## How do I get the stopping-power peak of protons in silicon from two readings?

I'm estimating the greatest charge density along a proton track for a soft-error problem. These electronic stopping powers $S=-dE/dx$ were made up for the exercise and rounded as data are:

- $E_1=$ 1 MeV: $S_1=$ 42.4 eV/nm
- $E_2=$ 4 MeV: $S_2=$ 16.4 eV/nm

Each $S_i$ has an independent standard uncertainty $u=$ 0.1 eV/nm; the energies are taken as errorless. How do I infer the mean excitation energy $I$, the electron density $n$ and the peak, with their errors?

---

### Answer

**Model.** Take the nonrelativistic Bethe formula for a bare proton of mass $M$ and speed $v$, with constant $I$ and no correction terms:

$$S=\frac{4\pi n k^2}{m_e v^2}\ln\frac{2m_ev^2}{I},\qquad k=\frac{q^2}{4\pi\varepsilon_0}.$$

Here $q$ is the elementary charge. Inserting $v^2=2E/M$ gives

$$S=\frac{C}{E}\ln(bE),\qquad C=\frac{2\pi n k^2M}{m_e},\qquad b=\frac{4m_e}{MI}.$$

**Peak.** The derivative is

$$\frac{dS}{dE}=\frac{C}{E^2}\left[1-\ln(bE)\right].$$

It is positive for $bE<\mathrm e$ and negative for $bE>\mathrm e$, where $\mathrm e$ is Euler's number. The maximum is therefore at

$$E_*=\frac{\mathrm e}{b}=\frac{\mathrm e\,MI}{4m_e},\qquad S_*=\frac{Cb}{\mathrm e}.$$

**Inversion.** Multiply each reading by its energy: $y_i=E_iS_i=C\ln(bE_i)$. With $D=y_2-y_1$ and $L=\ln(E_2/E_1)$, subtraction removes $b$:

$$C=\frac{D}{L},\qquad \ln(bE_1)=\frac{Ly_1}{D}.$$

The second expression equals 2.53. Solving the definitions of $b$ and $C$ for $I$ and $n$ then gives

- $I=$ 173 eV
- $n=$ 7.00 × 10²³ cm⁻³
- $E_*=$ 0.216 MeV
- $S_*=$ 77.6 eV/nm

The peak lies below both data energies, so its position and height are extrapolations within the model.

The stopping power rises to a single maximum at $E_*$, then falls through both readings. The curve is $S=(C/E)\ln(bE)$, with $C$ and $b$ held at the values inferred from the readings at 1 and 4 MeV.

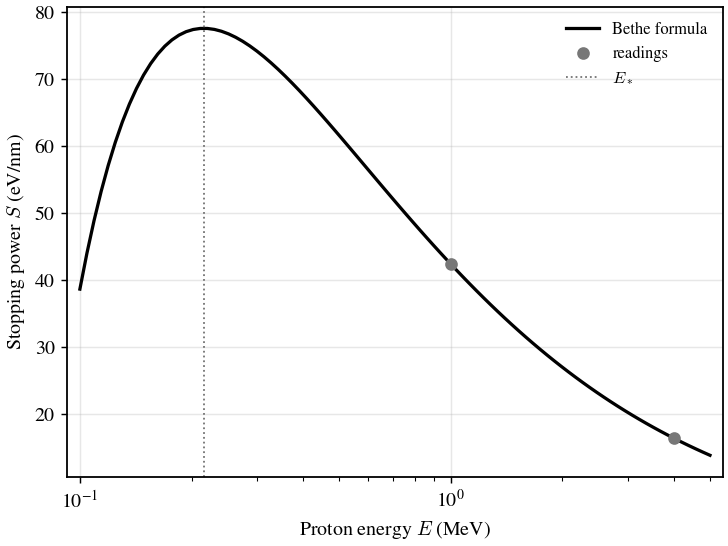

**Errors.** To first order in the data errors $\delta y_i$,

$$\frac{\delta C}{C}=\frac{\delta y_2-\delta y_1}{D},\qquad
\frac{\delta b}{b}=\frac{L(y_2\,\delta y_1-y_1\,\delta y_2)}{D^2}.$$

Since $S_*\propto Cb$, these add:

$$\frac{\delta S_*}{S_*}=\frac{(Ly_2-D)\,\delta y_1-(Ly_1-D)\,\delta y_2}{D^2}.$$

The errors $\delta y_i$ are independent, with standard uncertainties $u_i=E_iu$. Squaring and averaging gives the relative standard uncertainties:

- $n$, as for $C$: 1.8 %
- $I$ and $E_*$, as for $b$: 4.7 %
- $S_*$: 2.9 %

The errors of $C$ and $b$ come from the same readings, and their relative covariance is negative:

$$\left\langle\frac{\delta C}{C}\frac{\delta b}{b}\right\rangle=-\frac{L(y_2u_1^2+y_1u_2^2)}{D^3}.$$

Treating them as independent would give 5.0 % for $S_*$, which is too large.

**Charge density.** Let each energy $w=$ 3.6 eV lost (an assumed model parameter, taken as errorless) create one electron–hole pair at the point of loss. A proton slowing through $E_*$ then creates at most

$$\frac{S_*}{w}=\text{ 21.5 pairs per nm}.$$

The greatest charge of either sign per track length is $qS_*/w$, with the same relative uncertainty as $S_*$.